# Constant resistivity in the erosion and dishing formula: the surface-scattering correction for a thick copper line

## The formula and its premises

Take a straight damascene line of length $L$ and width $W$, with vertical sidewalls and a cross-section that does not change along its length. The line is at a uniform temperature, and its liner and the surrounding dielectric carry no current. The coordinate $x$ runs along the line, $y$ runs across it from the centre, and heights are measured from the trench floor.

The reference line is a rectangle of height $H$ and resistance $R_0$. In the polished line, erosion lowers the dielectric and both metal edges by $E$, and a parabolic dish lowers the centre by a further depth $d$, with $E+d<H$. The top surface lies at

$$z(y)=H-E-d\left(1-\frac{4y^2}{W^2}\right),\qquad |y|\le \frac W2 .$$

The bracket averages to $2/3$ across the width, so the metal area is

$$A=Wh,\qquad h=H-E-\frac{2d}{3},$$

where $h$ is the mean thickness. The reference area is $A_0=WH$.

A steady electric field has no curl, and nothing here varies with $x$, so the axial field $F$ is the same over the whole cross-section. With axial current density $j$, the resistance is

$$R_{\text{line}}=\frac{FL}{\int j\,dA}. \tag{1}$$

**Constant resistivity enters at this step.** If $j=F/\rho$ at every point, with the same resistivity $\rho$ in both lines, Eq. (1) becomes $\rho L/A$. The resistivity then cancels from the ratio:

$$\frac{R_{\text{line}}}{R_0}=\frac{H}{h}=\frac{H}{H-E-2d/3}. \tag{2}$$

We now drop this assumption by letting electrons lose their drift at the metal boundary, which makes $j$ depend on position.

## Current lost near one wall

Describe the conductor as a model metal: a degenerate electron gas with a spherical Fermi surface and a single relaxation time, responding linearly to $F$. Two assumed parameters govern the scattering:

- The bulk mean free path $\lambda$ is the Fermi speed times the relaxation time.
- The specularity $p$ is the fraction of electrons reflected like a mirror at a wall. The remainder leave the wall with no mean drift.

We take $p$ to be the same on all walls. Polishing is taken to leave $p$, $\lambda$ and the bulk resistivity $\rho$ unchanged.

Consider one flat wall parallel to $x$, and let $s$ be the distance from it into the metal. Let $\mu$ be the cosine of the angle between an electron's velocity and the inward normal. Define $g(s,\mu)$ as the departure of the electron distribution from equilibrium, divided by its bulk value for the same direction. The steady Boltzmann equation in the relaxation-time form reads

$$\lambda\mu\,\frac{\partial g}{\partial s}=1-g .$$

Electrons approaching the wall ($\mu<0$) arrive from the bulk and have $g=1$. Mirror reflection preserves the axial velocity, so those leaving the wall ($\mu>0$) start with $g=p$. For them the solution is

$$g=1-(1-p)\,e^{-s/(\lambda\mu)} .$$

The bulk departure from equilibrium is proportional to the axial velocity, and the current contains a second factor of that velocity. Averaging the squared axial velocity around the wall normal gives a weight proportional to $1-\mu^2$. Normalised over $-1\le\mu\le1$, this weight is $\tfrac34(1-\mu^2)$. Therefore

$$\frac{\rho\, j(s)}{F}=1-\frac34(1-p)\int_0^1(1-\mu^2)\,e^{-s/(\lambda\mu)}\,d\mu . \tag{3}$$

Integrating the deficit over $s$ turns the exponential into $\lambda\mu$ and defines a length:

$$\delta=\int_0^\infty\left(1-\frac{\rho j}{F}\right)ds=\frac34(1-p)\lambda\int_0^1\mu(1-\mu^2)\,d\mu=\frac{3}{16}(1-p)\lambda . \tag{4}$$

The wall thus removes as much current as a non-conducting skin of thickness $\delta$ would.

## Adding the walls of the line

The deficit in Eq. (3) is at most $\tfrac12(1-p)e^{-s/\lambda}$, so it is confined to a layer whose thickness is of order $\lambda$. We add the premise that $\lambda$ is much smaller than the width $W$, the centre thickness $H-E-d$, and the smallest radius of curvature of the dish, $W^2/(8d)$.

Each piece of the boundary then acts as a separate flat wall. The corners involve areas of order $\lambda^2$ and do not contribute at first order in $\lambda$. For a perimeter $P$, Eq. (1) becomes, to that order,

$$R_{\text{line}}=\frac{\rho L}{A-\delta P}. \tag{5}$$

The reference line obeys the same equation with $A_0$ and $P_0=2(W+H)$. Dividing the two resistances and expanding to first order in $\delta$ gives

$$\frac{R_{\text{line}}}{R_0}=\frac Hh\,(1+\varepsilon),\qquad \varepsilon=\delta\left(\frac PA-\frac{P_0}{A_0}\right). \tag{6}$$

The correction is set by the change that polishing makes in the perimeter-to-area ratio.

The polished perimeter consists of the floor, two sidewalls of height $H-E$, and the dished top of arc length $S$:

$$P=W+2(H-E)+S .$$

With $u=2y/W$ and $a=4d/W$, the slope of the top is $au$, so

$$S=\frac W2\int_{-1}^{1}\sqrt{1+a^2u^2}\,du=\frac W2\left[\sqrt{1+a^2}+\frac{\operatorname{arsinh}a}{a}\right].$$

Substitute $H-E=h+2d/3$ into $P$. Both $P/A$ and $P_0/A_0$ then contain a term $2/W$, which cancels and leaves the first correction:

$$\boxed{\;\varepsilon=\delta\left[\,2\left(\frac1h-\frac1H\right)+\frac{4d}{3Wh}+\frac{S-W}{Wh}\right]\;} \tag{7}$$

The first term arises because the floor and top bound a thinner conductor. The second arises because the sidewalls stand $2d/3$ higher than the mean thickness. The third comes from the extra length of the curved top. None is negative for $E,d\ge0$, so at this order Eq. (2) is a lower bound on the resistance ratio.

Equation (2) predicts a fractional resistance increase of $(H-h)/h$, and scattering adds $\varepsilon H/h$. The added part, relative to the predicted increase, is

$$\eta=\frac{\varepsilon H}{H-h}. \tag{8}$$

For erosion without dishing, this reduces to $\eta=2\delta/h$.

## Size in a thick redistribution line

Take a copper redistribution line with $H$ = 5 µm and $W$ = 10 µm, polished to $E$ = 0.2 µm and $d$ = 0.45 µm. Its mean thickness is 4.50 µm.

Represent the copper by the model metal with an assumed $\lambda$ = 40 nm and an assumed $p$ = 0, the choice that makes $\delta$ largest at a given $\lambda$. The corrections below are results of this model. Equation (4) gives $\delta$ = 7.50 nm. The smallest of the three lengths in the premise is the centre thickness, which is 109 times $\lambda$.

| Quantity | Value |
|---|---|
| Thinning term of $\varepsilon$ | 3.33 × 10⁻⁴ |
| Sidewall term of $\varepsilon$ | 1.00 × 10⁻⁴ |
| Curved-top term of $\varepsilon$ | 8.96 × 10⁻⁶ |
| Total $\varepsilon$ | 4.42 × 10⁻⁴ |
| $R_{\text{line}}/R_0$ at constant resistivity, Eq. (2) | 1.1111 |
| $R_{\text{line}}/R_0$ with surface scattering, Eq. (6) | 1.1116 |

The thinning term is the largest of the three. The resistance increase moves from 11.11 % to 11.16 %, which is a change of $\eta$ = 0.44 % of the increase itself.

## Consequences for a resistance budget

**Equivalent erosion.** An extra erosion $\Delta E$ multiplies Eq. (2) by $1+\Delta E/h$ to first order. Scattering is therefore equivalent to $\Delta E=\varepsilon h$, here 2.0 nm. Erosion inferred from the resistance ratio and a known dish depth through Eq. (2) is too large by this amount.

**Choice of reference.** Scattering raises the resistance of the reference line by $\delta P_0/A_0$ = 0.450 % and that of the polished line by $\delta P/A$ = 0.494 %. Most of the effect cancels in the ratio. If $R_0$ is instead calculated as $\rho L/A_0$ from the bulk resistivity, the correction is the full $\delta P/A$, more than ten times $\varepsilon$ in this example.

**Erosion versus dishing.** Equation (2) gives the same resistance for all lines of equal $h$, whereas Eq. (7) distinguishes them. At the present $h$, pure erosion gives $\varepsilon$ = 3.33 × 10⁻⁴, and pure dishing, with $d$ = 0.750 µm, gives the larger value 5.25 × 10⁻⁴.

Pure dishing gives a larger correction than pure erosion at every mean thickness in the plot, which shows $\varepsilon$ from Eq. (7) against $H-h$ for $H$ = 5 µm, $W$ = 10 µm, $\lambda$ = 40 nm and $p$ = 0. Most of the gap comes from the sidewall term, since leaving out the curved-top term lowers the dishing curve only a little. The example line, which has both erosion and dishing, lies between the two cases at $H-h$ = 0.50 µm.

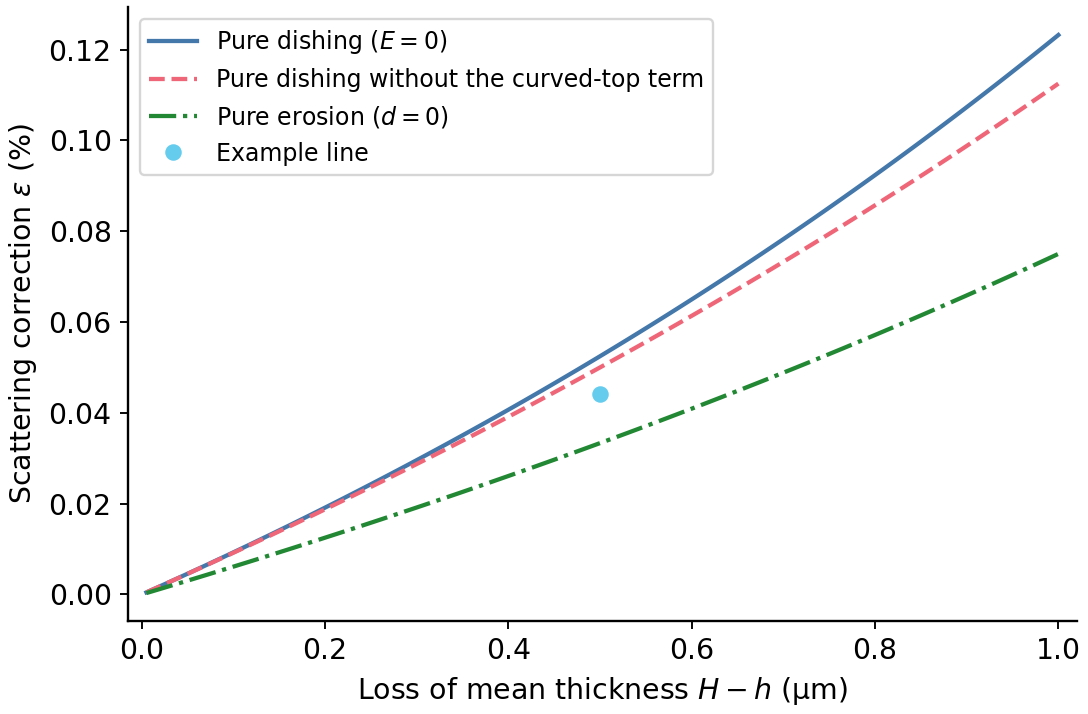

**Dependence on the assumed mean free path.** Both $\varepsilon$ and $\eta$ are proportional to $(1-p)\lambda$. For this geometry, the first-order correction stays below 1 % of the predicted resistance increase as long as $(1-p)\lambda$ is less than 90 nm.